Acoustic-phonon mobility of holes in two degenerate bands

Heavy and light holes that are scattered within and between their bands by the same short-range coupling share one relaxation time τ(E). For non-degenerate holes of masses m_h and m_l the drift mobility is then

μ = e⟨τ⟩ (m_h^(1/2) + m_l^(1/2))/(m_h^(3/2) + m_l^(3/2)),   (1)

with the energy-weighted transport average

⟨τ⟩ = ∫ E^(3/2) τ(E) exp(−E/k_BT) dE / ∫ E^(3/2) exp(−E/k_BT) dE.   (2)

We derive this first from the Boltzmann equation in an electric field, and then from the random flights of a single hole without a field.

The model

A hole has charge +e. Its energy E is measured from the common top of the two valence bands and is positive into the bands; energy integrals run from 0 to ∞. The bands i = h, l are isotropic and parabolic, with E_i(k) = ħ²k²/(2m_i), velocity v = ħk/m_i and m_h ≥ m_l. Each has two spin states, and scattering conserves spin. The mobility is defined by J = epμF, where J is the current density, F a weak field along x and p the total hole density. We abbreviate

S₁ = m_h^(1/2) + m_l^(1/2),   S₃ = m_h^(3/2) + m_l^(3/2).

A sphere of radius k holds k³/(6π²) states per unit volume and spin. Differentiation with respect to E gives the density of states per spin and the share of band i in the states of a given energy:

g_i(E) = m_i^(3/2) E^(1/2)/(√2 π²ħ³),   P_i = g_i/(g_h + g_l) = m_i^(3/2)/S₃.   (3)

The share is independent of E because both bands start at the same energy. On the sphere of energy E in band i, the mean of v_x is zero and the mean of v_x² is 2E/(3m_i).

The holes are scattered by longitudinal acoustic phonons of frequency ω = sq, in a crystal of volume V, mass density ρ and elastic constant c_L = ρs². With a deformation potential Ξ, the squared matrix element is Ξ²ħq/(2ρsV) times N_q for absorption and times N_q + 1 for emission, N_q being the Bose occupation. We take ħω ≪ k_BT for the phonons involved, treat the collisions as elastic and put 2N_q + 1 = 2k_BT/(ħω). The two processes then add to w/V, where

w = Ξ²k_BT/c_L.   (4)

This is independent of q, which is the meaning of short-range coupling. Equal coupling means that each of the four transitions h→h, h→l, l→h and l→l has this full strength w, with no angular overlap factor. The golden rule gives the rate from state (i, k) to state (j, k′):

W = (2πw/ħV) δ(E_j(k′) − E_i(k)).   (5)

Summing over the final states of both bands gives the total collision rate

Γ(E) = (2πw/ħ)(g_h + g_l) = √2 w S₃ E^(1/2)/(πħ⁴).   (6)

The initial band does not appear in it. We write 1/Γ(E) = τ₀(k_BT/E)^(1/2), where

τ₀ = πħ⁴c_L/[√2 Ξ² S₃ (k_BT)^(3/2)].   (7)

Elastic collisions leave the distribution over energy unchanged, so we fix it by a premise: it is the equilibrium distribution at the lattice temperature. For non-degenerate holes the occupation of a state is f₀ = (p/N_v) exp(−E/k_BT). The normalisation p = 2∫(g_h + g_l)f₀ dE gives N_v = 2S₃[k_BT/(2πħ²)]^(3/2), and non-degeneracy means p ≪ N_v.

First derivation: the coupled Boltzmann equations

Let f_i(k) be the occupation in band i. The rate W is the same for a transition and its reverse, so the Pauli factors cancel in the net flow between two states: f_j(1 − f_i) − f_i(1 − f_j) = f_j − f_i. In a uniform steady state,

(eF/ħ) ∂f_i/∂k_x = Σ_j V ∫ [d³k′/(2π)³] W [f_j(k′) − f_i(k)].   (8)

Put f_i = f₀(E) + δf_i and keep terms of first order in F. The left side becomes eFv_x f₀′, where f₀′ = df₀/dE. On the right, f₀ drops out because the two energies are equal. The loss term is −Γδf_i. In the gain term W gives equal weight to all directions of k′, so the integral picks out a_j(E), the average of δf_j over the sphere of energy E in band j. Since (2πw/ħ)g_j = ΓP_j,

eFv_x f₀′ = −Γ δf_i + Γ(P_h a_h + P_l a_l).   (9)

The last term couples the two bands. To find it, average (9) over directions in band i. The left side vanishes, leaving

a_i = P_h a_h + P_l a_l   for i = h and for i = l.

Hence a_h and a_l are one function a(E). It is an isotropic change of the energy distribution, which carries no current and which the thermal premise sets to zero. Equation (9) then has the solution

δf_i = −eFv_x τ(E) f₀′,   τ(E) = 1/Γ(E).   (10)

A relaxation time has thus emerged from the full collision integral, and it is the same function in both bands.

The current of band i, with both spins, is J_i = 2e∫v_x δf_i d³k/(2π)³. Inserting (10) and the mean of v_x² gives

J_i = [4e²F/(3m_i)] ∫ g_i E τ (−f₀′) dE.   (11)

Because g_i is proportional to E^(1/2), an integration by parts brings the density of the band to a similar form:

p_i = 2∫ g_i f₀ dE = (4/3) ∫ g_i E (−f₀′) dE.   (12)

In the ratio of (11) to (12) the prefactor of g_i cancels, and the mobility of band i is

μ_i = J_i/(ep_iF) = e⟨τ⟩/m_i,   ⟨τ⟩ = ∫ E^(3/2) τ (−f₀′) dE / ∫ E^(3/2) (−f₀′) dE.   (13)

For non-degenerate holes −f₀′ = f₀/(k_BT), and this average is the one in (2). The two bands have the same f₀, so (3) and (12) give p_i/p = P_i. Adding the currents,

μ = P_h μ_h + P_l μ_l = e⟨τ⟩ (m_h^(3/2)/m_h + m_l^(3/2)/m_l)/S₃ = e⟨τ⟩ S₁/S₃,

which is (1).

With y = E/(k_BT) and τ = τ₀y^(−1/2), the average is

⟨τ⟩ = τ₀ ∫ y exp(−y) dy / ∫ y^(3/2) exp(−y) dy = 4τ₀/(3√π).   (14)

Inserting (7) gives the acoustic mobility in closed form:

μ = [2√(2π)/3] eħ⁴c_L S₁/[Ξ² (k_BT)^(3/2) S₃²].   (15)

At fixed masses, Ξ and c_L it varies as T^(−3/2). One factor 1/S₃ comes from the division of the holes between the bands, the other from the number of final states. For m_l → 0 the mass factor S₁/S₃² tends to the one-band value m_h^(−5/2). For equal masses it is half of that, since the second band doubles the final states.

Second derivation: random flights and the Einstein relation

Set the field to zero and follow one hole of energy E. It moves in straight flights, interrupted by collisions at the rates (5). Two properties of these rates determine its motion.

First, the total rate Γ(E) is the same in every state of that energy. The probability of no collision during a time t is therefore exp(−Γt), whichever band the hole starts in.

Second, a collision sends the hole with equal probability into every state of energy E and the same spin, whatever its previous state. The new band is j with probability P_j, and the new direction is uniform over the sphere. This is also the equilibrium distribution at that energy, so the process is stationary. The mean of v_x² at any instant is

Σ_j P_j 2E/(3m_j) = 2E/(3m_c),   where 1/m_c = Σ_j P_j/m_j = S₁/S₃.   (16)

Here 1/m_c is the inverse mass averaged along the path of a hole that keeps changing band.

Now form the velocity correlation C(t), the mean of v_x(0)v_x(t) over all paths, for t ≥ 0. Paths without a collision up to time t have weight exp(−Γt) and contribute the mean of v_x². On every other path the velocity at time t was drawn afresh at the last collision. It has zero mean and is independent of v_x(0), so these paths contribute zero. Thus

C(t) = [2E/(3m_c)] exp(−Γt).   (17)

The correlation decays with the single time τ(E) = 1/Γ(E), for a heavy or a light initial state alike.

The displacement along x is the time integral of v_x. Its mean square X(t) is the double integral of C(|t₁ − t₂|) over 0 ≤ t₁, t₂ ≤ t. Using the time difference u as variable,

X(t) = 2∫₀ᵗ (t − u) C(u) du = [4E/(3m_c)] [τt − τ²(1 − exp(−t/τ))].   (18)

The diffusion coefficient at this energy is the limit of X/(2t) for t ≫ τ:

D(E) = 2Eτ(E)/(3m_c).   (19)

The holes move independently, and in equilibrium their energies have the normalised Maxwell distribution

n(E) = (2/√π)(k_BT)^(−3/2) E^(1/2) exp(−E/k_BT).

A density gradient at uniform temperature gives each energy group a gradient in proportion to n(E). The diffusion coefficient of the whole gas is therefore D = ∫n(E)D(E)dE. The factor E in (19) turns the Maxwell weight E^(1/2) into the weight E^(3/2) of (2). Since ∫nE dE = 3k_BT/2, we have ∫nEτ dE = (3k_BT/2)⟨τ⟩, and

D = k_BT⟨τ⟩/m_c.   (20)

To pass from diffusion to drift, place the gas in equilibrium in a weak, slowly varying electrostatic potential φ(x), with F = −dφ/dx. The density is proportional to exp(−eφ/k_BT), so dp/dx = eFp/(k_BT). To first order the current is the sum of a drift term and a diffusion term, and in equilibrium it vanishes:

0 = epμF − eD dp/dx = epF [μ − eD/(k_BT)].

This gives the Einstein relation μ = eD/(k_BT). With (20) and (16),

μ = e⟨τ⟩/m_c = e⟨τ⟩ S₁/S₃,

which is again (1).

For the acoustic rate, Eτ = τ₀(k_BTE)^(1/2), and the Maxwell mean of E^(1/2) is 2(k_BT/π)^(1/2). Averaging (19) directly gives D = 4k_BTτ₀/(3√π m_c). The Einstein relation and (7) turn this into (15), with the same numerical coefficient.

What each route assumes

Both routes use two isotropic parabolic bands with a common edge, independent holes with a thermal energy distribution, and the elastic, isotropic rates (5). Both treat a hole as a particle in a definite band between collisions. This, like the golden rule, presupposes weak scattering: ħΓ ≪ E at thermal energies.

The Boltzmann route assumes in addition a uniform steady state that can be expanded to first order in the field. By (10), |δf_i|/f₀ is at most eFℓ_i/(k_BT), where the free path ℓ_i = |v|τ = τ₀(2k_BT/m_i)^(1/2) is independent of energy. The bound is reached for motion along the field, so |δf_i| ≪ f₀ in both bands requires F ≪ k_BT/(eℓ_l). That the field leaves the energy distribution thermal is a separate premise. This route needs no relation between drift and diffusion. Non-degeneracy entered when (13) was reduced to (2); with a Fermi function for f₀, equation (1) still holds with the average in (13).

The random-flight route solves for no distribution in a field. It assumes that successive collisions are independent random events, and that times are long compared with τ and lengths long compared with ℓ_i. The field enters through the Einstein relation, which requires a current linear in the field and in the density gradient, and zero in equilibrium. Non-degeneracy is used in the Maxwell weight n(E) and again in the density law exp(−eφ/k_BT).

In both routes isotropy and equality of the couplings do separate work. Isotropy makes the gain term in (9) independent of direction, and it erases the velocity at each collision in the argument for (17). Equality makes the collision rate the same in both bands. With isotropic but unequal strengths w_ij = w_ji, the same steps give

1/τ_i = (2π/ħ) Σ_j w_ij g_j,   μ = e Σ_i P_i⟨τ_i⟩/m_i,   (21)

and C(t) becomes a sum of two exponentials. If the interband strength is zero and each intraband strength is w, then τ_i = τ/P_i. The mobility is then e⟨τ⟩(1/m_h + 1/m_l), which is (1) multiplied by m_c(1/m_h + 1/m_l).

A model of zinc-blende GaN

Take T = 300 K and assume the masses m_h = 0.8 m₀ and m_l = 0.2 m₀, where m₀ is the free-electron mass. Assume also Ξ = 8 eV, c_L = 350 GPa and ρ = 6 g/cm³. The results below belong to this model, with acoustic phonons as its one scattering mechanism.

Factorising the sum of cubes in S₃ gives

m_c = S₃/S₁ = m_h − (m_h m_l)^(1/2) + m_l = 0.60 m₀.

Equations (7) and (14) give τ₀ = 0.314 ps and ⟨τ⟩ = 0.236 ps. The band mobilities are μ_h = 519 cm²/(V s) and μ_l = 2080 cm²/(V s), and the gas as a whole has

μ = 692 cm²/(V s),   D = 17.9 cm²/s.

The light holes make up a fraction P_l = 0.111 of the density, but carry a fraction m_l^(1/2)/S₁ = 0.333 of the current. Removing the interband transitions would raise the mobility by a factor of 3.75.

A sufficiently light second band lifts the mobility above the one-band value of 584 cm²/(V s), while a heavier one adds so many final states that μ falls, reaching half that value at m_l = m_h. The plot shows (15) and its two parts P_hμ_h and P_lμ_l against m_l, at fixed m_h = 0.8 m₀, T = 300 K, Ξ = 8 eV and c_L = 350 GPa. The model value m_l = 0.2 m₀ lies a little beyond the maximum of μ.

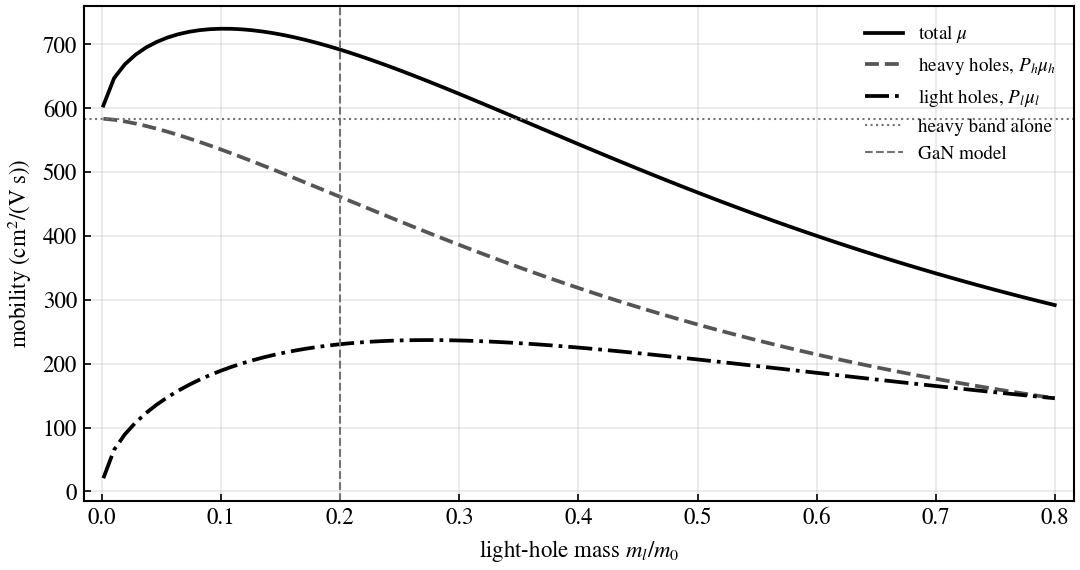

The premises can be evaluated at E = k_BT. The weak-scattering parameter ħ/(τ₀k_BT) is 0.081. The largest phonon wave vector is that of heavy-hole backscattering, q = 2(2m_h k_BT)^(1/2)/ħ, for which ħω/(k_BT) = 0.29. Non-degeneracy requires p ≪ N_v = 2.0 × 10¹⁹ cm⁻³, and, with the energy distribution taken as thermal, |δf_i| ≪ f₀ requires F ≪ 3900 V/cm.